# Energies of the maximum-spin terms of $d^n$ and $f^n$

## Premises and result

Let $n$ electrons occupy a shell of $N=2l+1$ orbitals with one common radial function, whose radial probability density is $\rho(r)$. Angular momenta are in units of $\hbar$. Spin–orbit coupling and external fields are absent, and the Coulomb repulsion is treated to first order within the configuration $l^n$. One-electron energies and the interaction with closed shells shift all terms of a configuration equally and are omitted. The multipole expansion of the repulsion is

$$V=\sum_{i<j}\ \sum_{k=0,2,\dots,2l}F^k\,C^{(k)}(i)\cdot C^{(k)}(j),\qquad F^k=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{r_<^k}{r_>^{k+1}}\,\rho(r_1)\rho(r_2)\,dr_1dr_2 .\tag{1}$$

Here $r_<$ and $r_>$ are the smaller and larger radius, $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ with Condon–Shortley phases, and the scalar product of two tensors is $T\cdot U=\sum_q(-1)^qT_qU_{-q}$. Superscripts on $F$ and $E$ are labels.

For the $d$ shell put $F_2=F^2/49$ and $F_4=F^4/441$, and define Racah's parameters

$$A=F^0-49F_4,\qquad B=F_2-5F_4,\qquad C=35F_4 .\tag{2}$$

For the $f$ shell put $F_2=F^2/15^2$, $F_4=F^4/33^2$ and $F_6=(5/429)^2F^6$, and define

$$E^0=F^0-10F_2-33F_4-286F_6,\qquad E^3=\tfrac13\,(5F_2+6F_4-91F_6).\tag{3}$$

For $n\le N$ the largest spin is $S=n/2$. Since $V$ commutes with the total spin, it suffices to treat the component with all spins up. Its orbital function is totally antisymmetric and lies in the space $\Lambda^n$ spanned by the determinants with $n$ distinct values of $m$.

If $\nu(M)$ of these determinants have $\sum m=M$, the number of terms with a given $L$ is $\nu(L)-\nu(L+1)$. For $f^3$, $\nu=1,1,2,3,4,4,5$ at $M=6,\dots,0$, so the terms are I, G, F, D and S. In the $d$ shell the same count gives S for $n=0,5$, D for $n=1,4$, and P and F for $n=2,3$. The terms of the $f$ shell are tabulated below. In neither shell does an $L$ occur twice for one $n$.

We shall prove that, for $n\le N$ and $S=n/2$,

$$E(d^n,L)=\tfrac12n(n-1)(A-8B)-\tfrac32B\,[L(L+1)-6n],\tag{4}$$

$$E(f^n,L)=\tfrac12n(n-1)E^0+E^3\left[36\,\mathcal G-\tfrac32L(L+1)\right].\tag{5}$$

Here $\mathcal G=G(G_2)$ is the eigenvalue of the Casimir operator of the group $G_2$ in the representation $(u_1u_2)$ that contains the term:

| Terms of $f^n$ | $n$ | $(u_1u_2)$ | $\mathcal G$ |
|---|---|---|---|
| S | 0, 3, 4, 7 | (00) | 0 |
| F | 1 to 6 | (10) | 1/2 |
| P, H | 2, 5 | (11) | 1 |
| D, G, I | 3, 4 | (20) | 7/6 |

## First derivation: pair operators and Casimir operators

### Reduction to triplet pairs

Two equivalent electrons coupled to orbital momentum $\lambda$ have an orbital function of exchange symmetry $(-1)^\lambda$. A state of $\Lambda^n$ is antisymmetric in every pair, so each pair has odd $\lambda$ and is a spin triplet. Within $\Lambda^n$ the pair interaction may therefore be replaced by any operator that agrees with it for odd $\lambda$.

Define one-electron tensors $t^{(k)}$ by

$$\langle lm|t^{(k)}_q|lm'\rangle=(-1)^{l-m}\sqrt{2k+1}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}.$$

By the recoupling theorem for scalar products, their eigenvalue in a pair state is

$$t^{(k)}(1)\cdot t^{(k)}(2)=(-1)^\lambda(2k+1)\begin{Bmatrix}l&l&\lambda\\l&l&k\end{Bmatrix}.\tag{6}$$

The Wigner–Eckart theorem makes $C^{(k)}$ proportional to $t^{(k)}$ within the shell, and the pair energies become

$$\epsilon_\lambda=(-1)^\lambda(2l+1)^2\sum_kF^k\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2\begin{Bmatrix}l&l&\lambda\\l&l&k\end{Bmatrix}.\tag{7}$$

Squaring $\mathbf L=\sum_i\mathbf l_i$ gives the pair sum

$$\sum_{i<j}\mathbf l_i\cdot\mathbf l_j=\tfrac12\,[L(L+1)-n\,l(l+1)].\tag{8}$$

### The $d$ shell

For $l=2$, equation (7) gives

$$\epsilon_3=F^0-8F_2-9F_4=A-8B,\qquad \epsilon_1=F^0+7F_2-84F_4=A+7B .$$

The operator $\mathbf l_1\cdot\mathbf l_2$ equals $0$ for $\lambda=3$ and $-5$ for $\lambda=1$. Both energies are thus reproduced by

$$V_{12}=A-8B-3B\,\mathbf l_1\cdot\mathbf l_2 .$$

Summing over the $n(n-1)/2$ pairs with (8) gives (4). The parameter $C$ is absent because it is absent from both triplet energies.

### The $f$ shell

For $l=3$, equation (7) gives

$$\begin{aligned}\epsilon_1&=F^0+45F_2+33F_4-1287F_6=E^0+33E^3,\\ \epsilon_3&=F^0-10F_2-33F_4-286F_6=E^0,\\ \epsilon_5&=F^0-25F_2-51F_4-13F_6=E^0-9E^3 .\end{aligned}$$

These three values are not linear in $\mathbf l_1\cdot\mathbf l_2$, so a third pair operator is needed. Put $T^{(k)}=\sum_it^{(k)}(i)$. The commutator of two such tensors of odd ranks $k_1,k_2$ contains odd ranks $k_3$, with coefficients proportional to $\begin{Bmatrix}k_1&k_2&k_3\\3&3&3\end{Bmatrix}$. The tensor $T^{(1)}$ is proportional to $\mathbf L$, so commutation with it preserves rank. Rank 3 drops out of the commutator of $T^{(5)}$ with itself because

$$\begin{Bmatrix}5&5&3\\3&3&3\end{Bmatrix}=0 .$$

The 14 components of $T^{(1)}$ and $T^{(5)}$ therefore close under commutation. By Racah's theorem they generate $G_2$, whose Casimir operator and its eigenvalues are

$$\mathcal G=\tfrac14\left[T^{(1)}\cdot T^{(1)}+T^{(5)}\cdot T^{(5)}\right],\qquad \mathcal G(u_1u_2)=\tfrac1{12}\left(u_1^2+u_1u_2+u_2^2+5u_1+4u_2\right).\tag{9}$$

For one electron $t^{(k)}\cdot t^{(k)}=(2k+1)/7$, so each electron contributes $(3+11)/28=1/2$ to $\mathcal G$. Separating the cross terms gives

$$\mathcal G=\frac n2+\sum_{i<j}g_{ij},\qquad g_{ij}=\tfrac12\left[t^{(1)}(i)\cdot t^{(1)}(j)+t^{(5)}(i)\cdot t^{(5)}(j)\right].\tag{10}$$

Equations (6) and (8) supply the pair eigenvalues:

| $\lambda$ | $\mathbf l_1\cdot\mathbf l_2$ | $t^{(1)}\cdot t^{(1)}$ | $t^{(5)}\cdot t^{(5)}$ | $g_{12}$ |
|---|---|---|---|---|
| 1 | −11 | −11/28 | 11/28 | 0 |
| 3 | −6 | −3/14 | −11/14 | −1/2 |
| 5 | 3 | 3/28 | −3/28 | 0 |

Write $V_{12}=\alpha+\beta\,\mathbf l_1\cdot\mathbf l_2+\gamma\,g_{12}$. The conditions $\alpha-11\beta=\epsilon_1$ and $\alpha+3\beta=\epsilon_5$ give $\alpha=E^0$ and $\beta=-3E^3$. The condition $\alpha-6\beta-\gamma/2=\epsilon_3$ then gives $\gamma=36E^3$. Summing over pairs with (8) and (10),

$$E=\tfrac12n(n-1)\,\alpha+\tfrac12\beta\,[L(L+1)-12n]+\gamma\left(\mathcal G-\frac n2\right).\tag{11}$$

Since $\gamma=-12\beta$, the contributions $-6\beta n$ and $-\gamma n/2$ cancel, and (5) remains.

To assign the labels, we use the fact that the irreducible representations of $G_2$ of dimension at most 35 are (00), (10), (11) and (20), with dimensions 1, 7, 14 and 27. The empty shell is (00), and one electron spans (10). For two electrons $\mathcal G=1+g_{12}$, which places F in (10) and P and H in (11).

The 35-dimensional space $\Lambda^3$ contains an I term, which none of these three representations contains, so (20) occurs in it. The remaining eight states must be made of whole terms chosen from S, D, F and G. This forces them to be S and F, that is, (00) and (10), and leaves D, G and I in (20). Finally, the generators are traceless, so $\Lambda^{7-n}$ is dual to $\Lambda^n$. Representations of $G_2$ are self-dual, so $n$ and $7-n$ carry the same labels. With (9), this establishes the table of $\mathcal G$.

In particular, the coefficient of $E^3$ is $36-45=-9$ for ${}^3\mathrm H$, $36-3=33$ for ${}^3\mathrm P$, and $42-63=-21$ for ${}^4\mathrm I$.

## Second derivation: determinants and diagonal sums

### Diagonal elements

Let $\mathcal D$ be a set of $n$ occupied values of $m$, all with spin up. By the Slater–Condon rule, the mean repulsion in its determinant is a sum of direct minus exchange integrals:

$$W(\mathcal D)=\sum_{m>m'\ \mathrm{in}\ \mathcal D}w(m,m'),\qquad w(m,m')=\sum_kF^k\left[c^k(m,m)\,c^k(m',m')-c^k(m,m')^2\right],\tag{12}$$

where $c^k(m,m')=\int Y_{lm}^*\,C^{(k)}_{m-m'}\,Y_{lm'}\,d\Omega$.

For the $d$ pair $(2,1)$ the direct integral is $F^0-2F_2-4F_4$ and the exchange integral is $6F_2+5F_4$, so $w=A-8B$. Evaluating (12) for the other pairs gives $w=A+xB$ in each case, with these values of $x$:

| $m$ | $m'=2$ | $1$ | $0$ | $-1$ | $-2$ |
|---|---|---|---|---|---|
| 2 | | −8 | −8 | −2 | 4 |
| 1 | −8 | | 1 | −5 | −2 |
| 0 | −8 | 1 | | 1 | −8 |

For the $f$ shell each pair gives $w=E^0+xE^3$, with these values of $x$:

| $m$ | $m'=3$ | $2$ | $1$ | $0$ | $-1$ | $-2$ | $-3$ |
|---|---|---|---|---|---|---|---|
| 3 | | −9 | −9 | −6 | −3 | 6 | 21 |
| 2 | −9 | | −3 | −6 | 6 | 6 | 6 |
| 1 | −9 | −3 | | 12 | −3 | 6 | −3 |
| 0 | −6 | −6 | 12 | | 12 | −6 | −6 |

The rows with negative $m$ follow from $w(-m,-m')=w(m,m')$.

Since $V$ commutes with $\mathbf L$, it does not connect determinants of different $M$. Let $\tau(M)$ be the sum of $W$ over the determinants of given $M$. A trace is independent of the basis, so $\tau(M)$ is also the sum of the energies of the terms with $L\ge|M|$. Each $L$ occurs at most once, and for every term present

$$E(L)=\tau(L)-\tau(L+1).\tag{13}$$

### Up to two $d$ electrons and three $f$ electrons

For $n=0$ and $n=1$ there is no pair and the energy is zero, in agreement with (4) and (5).

In $d^2$ the determinants $(2,1)$ and $(2,0)$ give $\tau(3)=\tau(2)=A-8B$. The determinants $(2,-1)$ and $(1,0)$ give $\tau(1)=2{\mathit A}-B$. Hence $E({}^3\mathrm F)=A-8B$ and $E({}^3\mathrm P)=A+7B$, which are the values of (4) at $n=2$.

In $f^n$ every determinant contains $\tfrac12n(n-1)E^0$, and the difference (13) retains this amount once. The coefficient of $E^3$ is $\xi(L)-\xi(L+1)$, where $\xi(M)$ is the sum of $x$ over all pairs in all determinants of given $M$. For $f^2$, $\xi=-9,-9,-9,-9,24$ at $M=5,\dots,1$. The coefficients are therefore $-9$ for ${}^3\mathrm H$, $0$ for ${}^3\mathrm F$ and $33$ for ${}^3\mathrm P$. For $f^3$ the sums are:

| $M$ | Determinants | Sum of $x$ in each | $\xi(M)$ |
|---|---|---|---|
| 6 | (3,2,1) | −21 | −21 |
| 5 | (3,2,0) | −21 | −21 |
| 4 | (3,2,−1), (3,1,0) | −6, −3 | −9 |
| 3 | (3,2,−2), (3,1,−1), (2,1,0) | 3, −15, 3 | −9 |
| 2 | (3,2,−3), (3,1,−2), (3,0,−1), (2,1,−1) | 18, 3, 3, 0 | 24 |
| 1 | (3,1,−3), (3,0,−2), (2,1,−2), (2,0,−1) | 9, −6, 9, 12 | 24 |
| 0 | (3,0,−3), (3,−1,−2), (2,1,−3), (2,0,−2), (1,0,−1) | 9, 0, 0, −6, 21 | 24 |

The differences give $-21$, $12$, $0$, $33$ and $0$ for ${}^4\mathrm I$, ${}^4\mathrm G$, ${}^4\mathrm F$, ${}^4\mathrm D$ and ${}^4\mathrm S$.

Adding $\tfrac32L(L+1)$ to each coefficient gives 0 for S, 18 for F, 36 for P and H, and 42 for D, G and I. These are the tabulated values of $\mathcal G$ multiplied by 36, so (5) holds for $n\le3$.

The diagonal sums for $f^2$ and $f^3$ (points) are compared with the Casimir form (5) (lines) in the figure, which shows the coefficient of $E^3$ against $L(L+1)$. Each representation of $G_2$ fixes $\mathcal G$ and gives one line of slope $-\tfrac32$, with D, G and I on the line of (20), P and H on that of (11), and S on that of (00). The F terms of the two configurations coincide at zero on the line of (10).

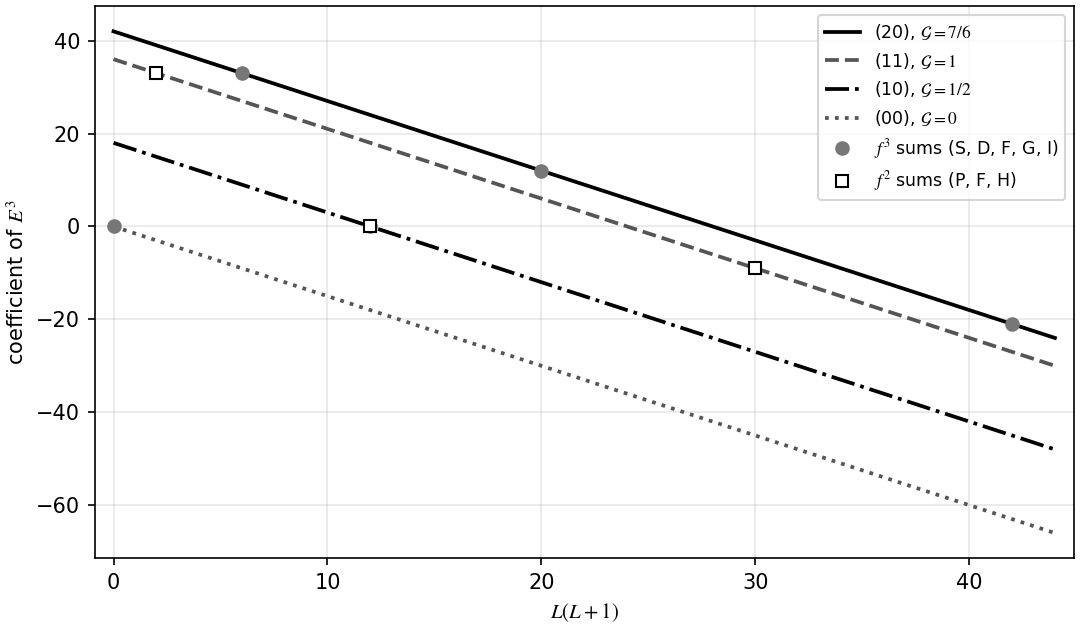

### The remaining configurations

In each shell all rows of the table of $x$ have the same sum. Consequently $R=\sum_{m'\ne m}w(m,m')$ is independent of $m$, with

$$R=4{\mathit A}-14B\quad(d\text{ shell}),\qquad R=6E^0\quad(f\text{ shell}).$$

Let $\bar{\mathcal D}$ be the set of the $N-n$ orbitals absent from $\mathcal D$, and let $X$ be the sum of $w$ over pairs with one member in each set. Adding the rows that belong to each set gives

$$W(\mathcal D)=\tfrac12(nR-X),\qquad W(\bar{\mathcal D})=\tfrac12[(N-n)R-X] .$$

Subtraction shows that $W(\bar{\mathcal D})-W(\mathcal D)=\tfrac12(N-2n)R$ for every determinant. Taking complements sends $M$ to $-M$, and $\tau(-M)=\tau(M)$. Equation (13) then gives

$$E(l^{N-n},L)=E(l^n,L)+\tfrac12(N-2n)R .\tag{14}$$

Under $n\to N-n$ at fixed $L$, the right side of (4) increases by $(5-2n)(2{\mathit A}-7B)$ and that of (5) by $3(7-2n)E^0$. Both increments equal the one in (14). Equations (4) and (5) therefore hold for all $n\le N$.

## What each route assumes

Both routes rest on the premises of (1): one configuration, one radial function and a spin-independent pair interaction taken to first order. Both require $n\le N$ and $S=n/2$. Neither uses the values of the $F^k$.

The first route uses the Wigner–Eckart and recoupling theorems and, for the $f$ shell, the representation theory of $G_2$. It needs pair operators with known sums that span the functions of odd $\lambda$: two operators for $d$ and three for $f$. Equation (11) thus holds for any rotationally invariant, spin-independent pair interaction in the $f$ shell. The Coulomb form fixes $\alpha$, $\beta$ and $\gamma$ and supplies the relation $\gamma=-12\beta$, which reduces three parameters to two.

The second route uses the Slater–Condon rule, integrals of three spherical harmonics and the invariance of the trace. It needs each $L$ to occur at most once, because for a repeated $L$ the difference (13) is the sum of the energies. It uses neither recoupling nor $G_2$. It yields 0, 18, 36 and 42 as numbers, and their identification with a Casimir operator comes from the first route.

## The ${}^4\mathrm P$–${}^4\mathrm F$ interval in Cr³⁺ and Co²⁺

Take the free ions Cr³⁺ and Co²⁺ in the configurations $3d^3$ and $3d^7$ outside closed shells. For $d^3$, equation (4) gives

$$E({}^4\mathrm F)=3{\mathit A}-15B,\qquad E({}^4\mathrm P)=3{\mathit A} .$$

For $d^7$ the largest spin is $3/2$, so the premise $S=n/2$ fails and one more step is needed. In $d^{5+p}$ the component of largest spin projection has five electrons with spin up and $p$ with spin down. The repulsion within each group is given by (4), and equals $10{\mathit A}-35B$ for the five.

The repulsion between the groups is $\sum_kF^k\,C^{(k)}_\uparrow\cdot C^{(k)}_\downarrow$, where each tensor is summed over its group. The filled spin-up group has a single state, with $L=0$, on which $C^{(k)}_\uparrow$ equals 5 for $k=0$ and vanishes for $k>0$. This part is therefore $5pF^0=p(5{\mathit A}+7C)$, and

$$E(d^{5+p},L)=10{\mathit A}-35B+p\,(5{\mathit A}+7C)+E(d^p,L).\tag{15}$$

For $p=2$,

$$E({}^4\mathrm F)=21{\mathit A}-43B+14C,\qquad E({}^4\mathrm P)=21{\mathit A}-28B+14C .$$

The parameter $C$ shifts both quartets of $d^7$ equally. In both ions, each with its own radial integrals,

$$E({}^4\mathrm P)-E({}^4\mathrm F)=15B=\tfrac5{147}\left(9F^2-5F^4\right).\tag{16}$$

Since $r_</r_>\le1$, equation (1) implies $F^2\ge F^4>0$. Hence $B>0$, and ${}^4\mathrm F$ lies below ${}^4\mathrm P$ for any radial function.

For a model ion with the assumed values $F^2$ = 10 eV and $F^4$ = 6 eV, equation (2) gives $B$ = 0.136 eV. The interval of this model, in either $d^3$ or $d^7$, is 2.04 eV, which corresponds to a wavenumber of 1.65 × 10⁴ cm⁻¹.